Problem 1. Close the equations of motion

An impurity spin S sits in a band on N sites:

H = Σ_k ξ_k c_k†c_k + (J/2) S·(c†σc), with J > 0.

Here c_k is a two-component spinor, c = Σ_k c_k/√N, and σ denotes the Pauli matrices. The band is flat and symmetric about the Fermi level ξ = 0, with density of states ρ per site and spin. There is no field, and the thermal state is invariant under spin rotations. Put g = Jρ, λ = S(S+1) and, until Problem 6, ħ = k_B = 1. Find closed equations for

G_kp = ⟨⟨c_k↑; c_p↑†⟩⟩ and Γ_kp = ⟨⟨(S·σc_k)↑; c_p↑†⟩⟩.

Solution

Lecturer: At complex energy z, use z⟨⟨A;B⟩⟩ = ⟨AB + BA⟩ + ⟨⟨[A,H];B⟩⟩. Let an index 0 mean that c replaces c_k. Then

(z − ξ_k)G_kp = δ_kp + (J/(2√N))Γ_0p.  (1)

For Γ the anticommutator gives ⟨S_z⟩ = 0. With (S·σ)² = λ − S·σ and repeated Cartesian indices summed,

[S·σc_k, H] = ξ_k S·σc_k + (J/(2√N))(λ − S·σ)c + (iJ/2) ε_αβγ S_γ (c†σ_βc) σ_αc_k.

Student: The last term has three fermion operators. That doesn't close.

Lecturer: We close it by a premise, Nagaoka's decoupling: replace c† and one annihilator by their average, with S_γ either inside or outside it, and add all such pairings. For spinor indices μ and ν, rotational invariance gives

√N⟨c_μ†c_kν⟩ = n_k δ_μν,  √N⟨S_γ c_μ†c_kν⟩ = (m_k/3)(σ_γ)_νμ,

which defines n_k and m_k. Pairings within c†σ_βc vanish, since tr σ_β = 0 and ε_αβγ δ_βγ = 0. Pairings with c_k carry a fermionic minus sign. Because ε_αβγ σ_ασ_β = 2iσ_γ and ε_αβγ σ_ασ_γσ_β = −6i, the last term becomes (J/√N)(n_k S·σc − m_k c). Hence

(z − ξ_k)Γ_kp = (J/√N)[(λ/2 − m_k)G_0p + (n_k − ½)Γ_0p].  (2)

Problem 2. Find the scattering amplitude

Solve (1) and (2) for given n_k and m_k.

Solution

Lecturer: Define three band sums,

F = N⁻¹ Σ_k 1/(z − ξ_k),
P = N⁻¹ Σ_k (n_k − ½)/(z − ξ_k),
Q = N⁻¹ Σ_k (λ/2 − m_k)/(z − ξ_k).

Dividing (1) and (2) by z − ξ_k and summing over k gives

G_0p = 1/[√N(z − ξ_p)] + (J/2)FΓ_0p,  Γ_0p = JQG_0p + JPΓ_0p.

The solution is

(J/2)Γ_0p = t/[√N(z − ξ_p)],  t = (J²Q/2)/(1 − JP − J²FQ/2).  (3)

Student: Calling it t doesn't make it a t-matrix.

Lecturer: Put it back into (1):

G_kp = δ_kp/(z − ξ_k) + t/[N(z − ξ_k)(z − ξ_p)].  (4)

That is the definition of one. We take the band to be wide, so F = −iπρ sgn(Im z), and introduce

η = 1 + 2Ft = (1 − JP + J²FQ/2)/(1 − JP − J²FQ/2).  (5)

Just above the real axis, η = 1 − 2πiρt is the thermally averaged diagonal element of the scattering matrix. Unitarity demands |η| ≤ 1.

Problem 3. Make it self-consistent

Eliminate n_k and m_k to obtain one equation for η.

Solution

Student: Those averages are unknown, so we have merely renamed the problem.

Lecturer: They follow from t. Summing symmetrically over the Matsubara frequencies ω′, the odd multiples of πT, one has ⟨BA⟩ = ½⟨AB + BA⟩ + TΣ⟨⟨A;B⟩⟩ at z = iω′. Time reversal makes m_k real, so it equals √N⟨c_k↑†(S·σc)↑⟩. Equations (4) and (3) then give

n_k − ½ = T Σ (1 + Ft)/(iω′ − ξ_k),
m_k = (2T/J) Σ t/(iω′ − ξ_k).

Insert these into P and Q at z = iω with ω > 0. Both contain

ρ ∫ dξ/[(iω − ξ)(iω′ − ξ)].

By residues this is zero for ω′ > 0 and 2πρ/(ω + |ω′|) for ω′ < 0.

Student: Then the frequency sum diverges logarithmically.

Lecturer: We represent the band edge by a cutoff D ≫ T and define

K[f](ω) = 2πT Σ f(ω′)/(ω + ω′), summed over 0 < ω′ < D.

Particle–hole symmetry makes η real and even in ω′. Use 1 + Ft = (1 + η)/2 and, at negative frequencies, t = (η − 1)/(2πiρ). With a = π²g²λ/4,

JP = (g/2)K[1 + η],  J²FQ/2 = −a − (g/2)K[1 − η].

In the numerator of (5) the terms in K[η] cancel, and in the denominator those in K[1] do:

η = (1 − a − gK[1])/(1 + a − gK[η]).  (6)

As T → 0 the sum becomes an integral with the singular kernel 1/(ω + ω′), so (6) becomes a nonlinear singular integral equation.

Problem 4. Solve it on a logarithmic scale

Find η at the Fermi level and identify the Kondo temperature.

Solution

Lecturer: For ω, T ≪ D, the sum ℓ = K[1] is

ℓ = ln(D/(2πT)) − ψ(½ + ω/(2πT)),

where ψ is the digamma function. In the variable ln ω′ the kernel has the weight ω′/(ω + ω′), a rounded step at ω′ = ω. Our next premise makes the step sharp: treat η as a function of ℓ and replace K[η] by the integral of η(ℓ′) from 0 to ℓ. This preserves K[1] = ℓ.

Call the denominator of (6) Φ. Then dΦ/dℓ = −gη, so

Φ dΦ/dℓ = −g(1 − a − gℓ),  Φ(0) = 1 + a.

Integration gives

Φ² = (1 − a − gℓ)² + (1 + a)² − (1 − a)² = (1 − a − gℓ)² + 4a.

Student: With η = 1 in the denominator of (6), I get a pole as ℓ grows. Where did it go?

Lecturer: Self-consistency removed it. Since Φ² ≥ 4a, Φ keeps its initial positive sign. With X = (1 − a)/g − ℓ and 4a/g² = π²λ,

η = X/√(X² + π²λ).  (7)

The Fermi level is reached by continuing ω → 0⁺. There ψ(½) = −γ_E − 2 ln 2, with γ_E Euler's constant, and therefore

X = ln(T/T_K),  T_K = (2 exp(γ_E)/π) D exp[−(1 − a)/g].  (8)

We take g small enough that T_K ≪ D.

Student: Has sharpening the step spoiled the first logarithmic correction?

Lecturer: Compare them. Equation (6) can be written 1 − η = (2a + gK[1 − η])/(1 + a − gK[η]). Iterating from η = 1 gives 1 − η = 2a(1 + 2gℓ) through order g³. Expanding (7) in g gives the same.

Problem 5. Obtain the resistivity and the dephasing rate

Take x independent impurities per site, and evaluate all rates at the Fermi level in place of a thermal average over energy.

Solution

Lecturer: The total scattering rate is

1/τ = −2x Im t = (1/τ_u)(1 − Re η)/2,  1/τ_u = 2x/(πρ).

The unitarity limit 1/τ_u belongs to η = −1. Since t is isotropic, 1/τ is also the transport rate. For electrons of density n_e, mass m_e and charge −e, Drude's formula gives the impurity resistivity R = m_e/(n_e e²τ). Let R_u be its value at τ = τ_u. Equations (7) and (8) yield the Nagaoka–Suhl–Hamann formula

R = (R_u/2)[1 − ln(T/T_K)/√(ln²(T/T_K) + π²S(S+1))].  (9)

Student: The logarithm is unbounded. Why should R respect the limit?

Lecturer: The square root exceeds the modulus of the logarithm, so 0 < R < R_u. Also dη/dX = π²λ/(X² + π²λ)^(3/2) is positive, so R rises steadily on cooling. At T_K the logarithm vanishes and R = R_u/2.

Student: But there η = 0. Hasn't probability been lost?

Lecturer: It has left the coherent channel. The golden rule with the averaged amplitude t gives the coherent rate

2πxρ|t|² = (1/τ_u)|1 − η|²/4.

The remainder of 1/τ is scattering that depends on, or changes, the state of the impurity and the Fermi sea. We take that remainder as the dephasing rate:

1/τ_φ = (1 − |η|²)/(4τ_u) = (1/(4τ_u)) π²λ/(ln²(T/T_K) + π²λ).  (10)

With r = R/R_u = (1 − η)/2, this reads 1/τ_φ = r(1 − r)/τ_u. It peaks at r = ½, that is, at T_K.

Problem 6. A model of Fe in an Ag wire

Model the silver as a three-dimensional free-electron gas with an assumed density n_e = 6 × 10²² cm⁻³. Static disorder sets an assumed diffusion constant D_e = 200 cm²/s. Model the iron, at density n_i = 6 × 10¹⁷ cm⁻³, by spins with assumed S = 1.5 and assumed T_K = 4 K, and include no other source of dephasing. Find R, 1/τ_φ and the dephasing length L_φ = √(D_e τ_φ) at 0.4 K, T_K and 40 K.

Solution

Lecturer: Restore ħ. The Fermi wave number is k_F = (3π²n_e)^(1/3) = 12.1 nm⁻¹. The density of states per spin and volume is ν_F = m_e k_F/(2π²ħ²), and x/ρ = n_i/ν_F. Thus

1/τ_u = 2n_i/(πħν_F) = 72.1 ns⁻¹,
R_u = 4πħn_i/(n_e e²k_F) = 4.26 × 10⁻¹¹ Ω m.

Equations (9) and (10) give:

At 0.4 K: R = 2.89 × 10⁻¹¹ Ω m, 1/τ_φ = 15.8 ns⁻¹, L_φ = 1.13 μm.

At 4 K: R = 2.13 × 10⁻¹¹ Ω m, 1/τ_φ = 18.0 ns⁻¹, L_φ = 1.05 μm.

At 40 K: R = 1.38 × 10⁻¹¹ Ω m, 1/τ_φ = 15.8 ns⁻¹, L_φ = 1.13 μm.

Student: The resistivity keeps rising on cooling, yet the first and last dephasing rates agree. And doesn't the peak depend on the spin we assumed?

Lecturer: The rates agree because (10) is even in ln(T/T_K). The spin sets the width of the peak: a decade from T_K, the rate is still 87.5 percent of its maximum. The height, n_i/(2πħν_F), contains neither S nor T_K.

Compare the resistivity (9) with the dephasing rate (10), plotted against temperature in units of R_u and 1/τ_u for our S = 3/2 and for S = 1/2, both with T_K = 4 K. The resistivity rises steadily on cooling and passes through R_u/2 at T_K, where the dephasing rate peaks, symmetrically in ln(T/T_K). The smaller spin gives a steeper rise near T_K and a narrower peak, but the same height, 1/(4τ_u).

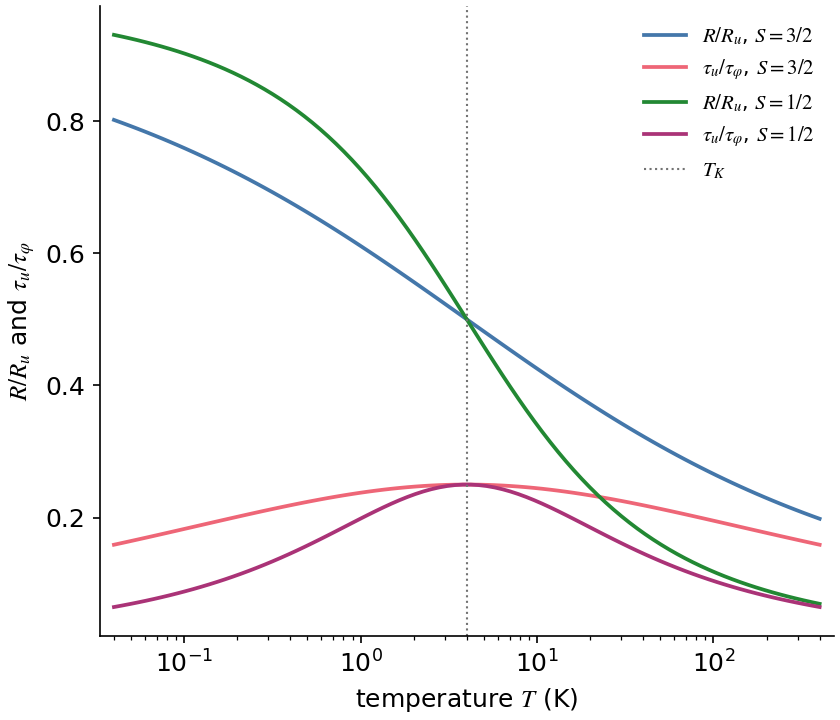

Student: Then are these numbers properties of iron in silver?

Lecturer: They are the model's. They rest on the assumed parameters, independent impurities in zero field, a wide flat band with T and T_K far below D, the decoupling, the sharp step, and rates taken at the Fermi level. Under those premises the wire dephases fastest at T_K, where its impurity resistivity passes through half the unitarity limit.